# Triple defects in a B2 compound: margin comments

> **The annotated lines.** A B2 compound is described as (A,Va)(B,A), with dilute defects. Then
> $$(y_{Va}')^2y_A''=K,\qquad K=\exp\!\left[-\frac{2G_{Va:B}+G_{A:A}-2G_{A:B}}{RT}\right].$$
> At stoichiometry $y_{Va}'=2y_A''=2^{1/3}K^{1/3}$, so the effective formation energy is one third of that of the triple defect. On the A-rich side $y_{Va}'\simeq K^{1/2}d^{-1/2}$.

## Comments on the symbols

**"(A,Va)(B,A)".** The first bracket lists what may sit on the first sublattice: A atoms or vacancies. The second lists B atoms or A atoms, the latter being antisites. Both sublattices have the same number of sites, and one site of each makes a cell. Below,
$$v\equiv y_{Va}',\qquad a\equiv y_A'',\qquad y_A'=1-v,\qquad y_B''=1-a .$$
The model system is a PdIn contact layer with A = Pd and B = In. Its B2 structure and its two kinds of defect are premises, and surface terms are left out.

**"$G_{Va:B}$".** Each $G$ with two indices is the Gibbs energy of one mole of cells filled as the indices say, without entropy of mixing. A mole of A:B holds one mole of A and one of B. A mole of A:A holds two of A, and a mole of Va:B holds one of B.

**"$d$".** The power law needs a definition of $d$ before its prefactor means anything. With $n$ moles of cells, the amounts of atoms are
$$n_A=n(1-v+a),\qquad n_B=n(1-a).$$
Let $d$ be half the excess of A per cell:
$$d\equiv\frac{n_A-n_B}{2n}=a-\frac v2 .$$
The mole fraction of A follows as
$$x_A-\frac12=\frac{1-v+a}{2-v}-\frac12=\frac{d}{2-v}.$$
To leading order in the defects, $d=2(x_A-\tfrac12)$. A reader who measures composition by $\xi=x_A-\tfrac12$ must therefore write $(K/2\xi)^{1/2}$ in the A-rich law.

**"$-2G_{A:B}$", although three defective cells appear.** Two moles of Va:B and one of A:A together contain two moles of A and two of B. These atoms fill two moles of A:B. The atoms balance, while the number of cells grows from two to three:
$$(\text{A:B})+(\text{A:B})\longrightarrow(\text{Va:B})+(\text{Va:B})+(\text{A:A}).$$
A change of reference state gives a test. Add $c_A$ per mole of A and $c_B$ per mole of B to all energies. The combination
$$\Delta G\equiv 2G_{Va:B}+G_{A:A}-2G_{A:B}$$
changes by $2c_B+2c_A-2(c_A+c_B)=0$. With $-3G_{A:B}$ it would change by $-(c_A+c_B)$, and $K$ would depend on an arbitrary choice.

## First derivation: minimise the Gibbs energy over the number of cells

**What is varied?** Temperature, pressure, $n_A$ and $n_B$ are fixed. The number of cells is free, because a crystal can add lattice sites without adding atoms. Solving the two atom balances gives
$$a=1-\frac{n_B}{n},\qquad v=2-\frac{n_A+n_B}{n}.$$
So $n$ is the one remaining variable, and
$$\frac{da}{dn}=\frac{1-a}{n},\qquad \frac{dv}{dn}=\frac{2-v}{n}.$$
If $n$ were fixed too, $v$ and $a$ would follow from the atom balance alone and no equilibrium constant could appear.

**The function to be minimised.** The total Gibbs energy is $n\,g(v,a)$. With random mixing on each sublattice,
$$\begin{aligned}g={}&(1-v)(1-a)G_{A:B}+(1-v)a\,G_{A:A}+v(1-a)G_{Va:B}+va\,G_{Va:A}\\&+RT\,[v\ln v+(1-v)\ln(1-v)+a\ln a+(1-a)\ln(1-a)].\end{aligned}$$
The chain rule gives the condition for a minimum:
$$\frac{d(ng)}{dn}=g+(2-v)\frac{\partial g}{\partial v}+(1-a)\frac{\partial g}{\partial a}=0 .$$

**The energy part.** Put $p=G_{Va:B}-G_{A:B}$, $q=G_{A:A}-G_{A:B}$ and $W=G_{A:B}+G_{Va:A}-G_{A:A}-G_{Va:B}$. The part of $g$ without mixing entropy becomes $G_{A:B}+vp+aq+vaW$. Its derivatives are $p+aW$ and $q+vW$. Inserted into the condition, they give
$$G_{A:B}+2p+q+W(2a+v-av)=\Delta G+W(2a+v-av).$$
Here the single $G_{A:B}$ comes from the added cell. It turns the $-3G_{A:B}$ contained in $2p+q$ into $-2G_{A:B}$.

**The entropy part.** The derivatives of the mixing term are $RT\ln[v/(1-v)]$ and $RT\ln[a/(1-a)]$. Collect the coefficients of each logarithm, in units of $RT$:
$$\begin{aligned}&[v+(2-v)]\ln v+[(1-v)-(2-v)]\ln(1-v)\\&+[a+(1-a)]\ln a+[(1-a)-(1-a)]\ln(1-a)=\ln\frac{v^2a}{1-v}.\end{aligned}$$

The condition is therefore
$$RT\ln\frac{v^2a}{1-v}=-\Delta G-W(2a+v-av).\tag{1}$$

**Where "dilute" enters.** No term has been dropped in (1). For $v\ll1$ and $|W|(2a+v)\ll RT$, the denominator becomes 1 and the term in $W$ drops out. What remains is
$$v^2a=K .$$
This also explains why $G_{Va:A}$ is missing from $K$: it enters through $W$ alone, and $W$ is multiplied by defect fractions.

**Is the stationary point a minimum?** Take $W=0$. Then $d(ng)/dn=\Delta G+RT\ln[v^2a/(1-v)]$. Both $v$ and $a$ grow with $n$, so this derivative grows with $n$. It tends to $-\infty$ at the smallest allowed $n$, where $v$ or $a$ vanishes, and to $+\infty$ as $v\to1$. It crosses zero once, from below, and the crossing is the minimum.

## Second derivation: count arrangements and add one triple defect

**A starting point without mixing entropy.** Take a crystal of $M$ cells with $P$ vacancies on the first sublattice and $Q$ antisites on the second. It contains
$$N_A=M-P+Q,\qquad N_B=M-Q$$
atoms. The step
$$(M,P,Q)\to(M+1,\;P+2,\;Q+1)$$
leaves both numbers unchanged. In the picture of atoms, an A atom leaves its site and fills the second site of a new cell. Its old site and the first site of the new cell are then empty, which makes two vacancies and one antisite.

**The weight of a state.** The defects do not interact, so every arrangement with the same $M,P,Q$ has the same Gibbs energy $M\varepsilon_0+P\varepsilon_V+Q\varepsilon_A$, with vibrations included in the coefficients. At fixed temperature and pressure the total weight of the state is
$$w(M,P,Q)=\binom MP\binom MQ\exp\!\left[-\frac{M\varepsilon_0+P\varepsilon_V+Q\varepsilon_A}{k_BT}\right].$$

**The ratio for one step.** Writing out the factorials,
$$\frac{\binom{M+1}{P+2}}{\binom MP}=\frac{(M+1)(M-P)}{(P+1)(P+2)},\qquad \frac{\binom{M+1}{Q+1}}{\binom MQ}=\frac{M+1}{Q+1}.$$
Therefore
$$\frac{w(M+1,P+2,Q+1)}{w(M,P,Q)}=\frac{(M+1)^2(M-P)}{(P+1)(P+2)(Q+1)}\;e^{-(\varepsilon_0+2\varepsilon_V+\varepsilon_A)/k_BT}.\tag{2}$$

**Why setting the ratio to 1 finds the maximum.** Along the chain of steps, $(M+1)/(P+1)$ falls because $P$ grows by two while $M$ grows by one and $P\le M$. The factor $(M+1)/(Q+1)$ does not rise, since $Q\le M$. The factor $(M-P)/(P+2)$ falls as well. So the ratio falls steadily, and the weight has its maximum where the ratio passes 1.

**The large crystal.** Set $P=vM$, $Q=aM$ and let $M$ grow at fixed $v$ and $a$. The fraction in (2) tends to $(1-v)/(v^2a)$. The most probable state then obeys
$$\frac{v^2a}{1-v}=e^{-(\varepsilon_0+2\varepsilon_V+\varepsilon_A)/k_BT}.\tag{3}$$

**Translation of the energies.** A perfect cell has $N_{\rm A}\varepsilon_0=G_{A:B}$, where $N_{\rm A}$ is the Avogadro constant. Turning a perfect cell into a defective one costs $N_{\rm A}\varepsilon_V=G_{Va:B}-G_{A:B}$ or $N_{\rm A}\varepsilon_A=G_{A:A}-G_{A:B}$. The sum in the exponent is
$$N_{\rm A}(\varepsilon_0+2\varepsilon_V+\varepsilon_A)=2G_{Va:B}+G_{A:A}-2G_{A:B}=\Delta G .$$
The right side of (3) is $K$, and for $v\ll1$ the result is again $v^2a=K$.

## Comments on the consequences

**"$2^{1/3}K^{1/3}$".** At stoichiometry $d=0$, hence $a=v/2$. The law becomes $v^3/2=K$, so
$$v=2^{1/3}K^{1/3},\qquad a=(K/4)^{1/3}.$$
The factor $2^{1/3}$ in $v$ arises because one antisite accompanies two vacancies.

**"One third".** Inserting $a=d+v/2$ gives one equation for every composition in the dilute range:
$$v^2\left(d+\frac v2\right)=K.\tag{4}$$
Differentiate its logarithm at fixed $d$:
$$\frac{\partial\ln v}{\partial\ln K}=\frac{1}{2+v/(2a)}=\frac{2a}{4a+v},\qquad \frac{\partial\ln a}{\partial\ln K}=\frac{v}{4a+v}.$$
By the Gibbs–Helmholtz relation, $-R\,\partial\ln K/\partial(1/T)=\Delta H$ at fixed pressure, where $\Delta H$ is the enthalpy of the triple defect. The effective formation energies, read as slopes against $1/T$, are thus
$$E_v=\frac{2a}{4a+v}\,\Delta H,\qquad E_a=\frac{v}{4a+v}\,\Delta H,\qquad 2E_v+E_a=\Delta H .$$
At stoichiometry $v=2a$ makes both equal to $\Delta H/3$. One third is thus a property of the composition $d=0$, and it changes with $d$.

**"$K^{1/2}d^{-1/2}$".** For $d\gg v/2$ the antisites are fixed by composition, $a\simeq d$, and (4) gives $v\simeq(K/d)^{1/2}$ with prefactor 1. To see where this begins, put $v_0=2^{1/3}K^{1/3}$, $u=v/v_0$ and $s=2d/v_0$. Then (4) turns into
$$u^2(u+s)=1,\qquad u=s^{-1/2}-\frac{s^{-2}}{2}+\dots\quad(s\gg1).$$
The A-rich law requires $v_0/2\ll d\ll1$.

**The B-rich side.** For $d<0$ and $|d|\gg v_0/2$, composition fixes the vacancies, $v/2\simeq|d|$, and the antisites follow as $a\simeq K/(4d^2)$. The slopes become $E_v\to0$ and $E_a\to\Delta H$.

**Numbers for the model layer.** Take $T$ = 1000 K, with an assumed enthalpy $\Delta H$ = 120 kJ/mol and an assumed entropy $\Delta S$ = 10 J/(mol K) per mole of triple defects, so that $\Delta G=\Delta H-T\Delta S$. These give $K$ = 1.80 × 10⁻⁶. Equation (4) then yields:

| $d$ | $x_A$ | $v$ | $a$ | $E_v$ (kJ/mol) | $E_a$ (kJ/mol) |
|---|---|---|---|---|---|
| −0.02 | 0.490 | 0.0420 | 0.00102 | 5.29 | 109 |
| 0 | 0.500 | 0.0153 | 0.00766 | 40.0 | 40.0 |
| +0.02 | 0.510 | 0.00860 | 0.0243 | 55.1 | 9.75 |

In the last row the limiting law $(K/d)^{1/2}$ would give $v$ = 0.00948. It overestimates $v$, because (4) contains the positive term $v/2$ beside $d$. In the first row $K/(4d^2)$ would give $a$ = 0.00112. This too is an overestimate, because $v/2=|d|+a$ exceeds $|d|$.

How do the effective formation energies change as the composition passes through stoichiometry? The plot shows $E_v$ and $E_a$ from (4) against $d$, with $T$ = 1000 K, $\Delta H$ = 120 kJ/mol and $\Delta S$ = 10 J/(mol K) held fixed. The curves meet at $\Delta H/3$ only at $d=0$; towards the B-rich side $E_a$ rises and $E_v$ falls, while towards the A-rich side the reverse happens.

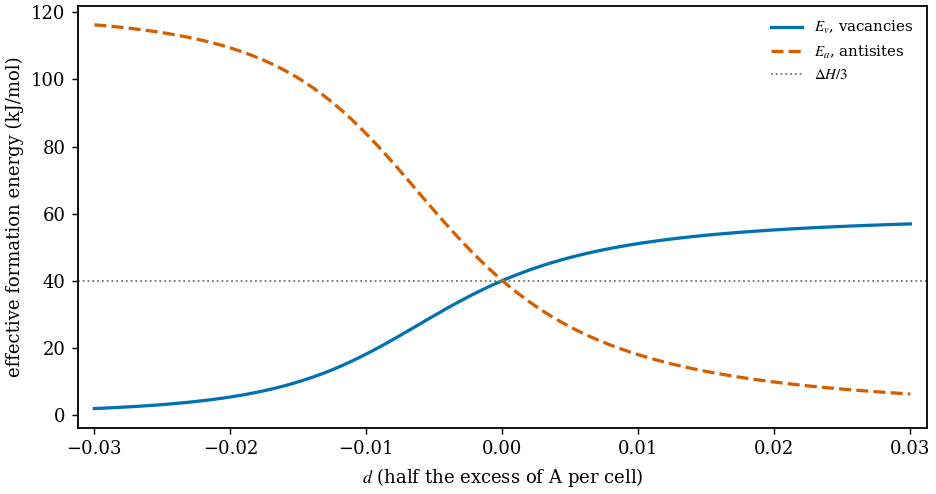

**A check by direct summation.** Take 10000 Pd and 10000 In atoms. With $N$ atoms of each kind and $m$ triple defects there are $N+m$ cells and $N-m$ A atoms on the first sublattice, so the weights relative to the perfect crystal are
$$w_m=\binom{N+m}{N-m}\binom{N+m}{m}K^m .$$
Their sum gives a mean of 76.6 triple defects, hence $v$ = 0.01520. Equation (3) with $a=v/2$ gives $v$ = 0.01524, and the dilute formula $2^{1/3}K^{1/3}$ gives 0.01531. The last value is the larger of the two formula values because (3) reads $v=v_0(1-v)^{1/3}$ at stoichiometry.

## What each route assumes

**Both routes.** The two sublattices have equal numbers of sites. The defects are A vacancies on the first sublattice and A antisites on the second. Atoms are conserved, cells can be created, temperature and pressure are fixed, and surface terms are left out. The last step to $v^2a=K$ takes the defects as dilute.

**The first route.** It assumes that the Gibbs energy is $n\,g(v,a)$, with random mixing on each sublattice and an energy interpolated between the four fillings of a cell. The amounts are continuous variables, and equilibrium is the minimum of the Gibbs energy. Defect interactions of the form $vaW$ are allowed until the dilute limit is taken.

**The second route.** It assumes Boltzmann weights and a Gibbs energy linear in the numbers of defects, which corresponds to $W=0$. It needs neither a formula for the mixing entropy nor a derivative of the Gibbs energy. In exchange, it identifies equilibrium with the most probable state and takes the limit of a large crystal with large numbers of both defects.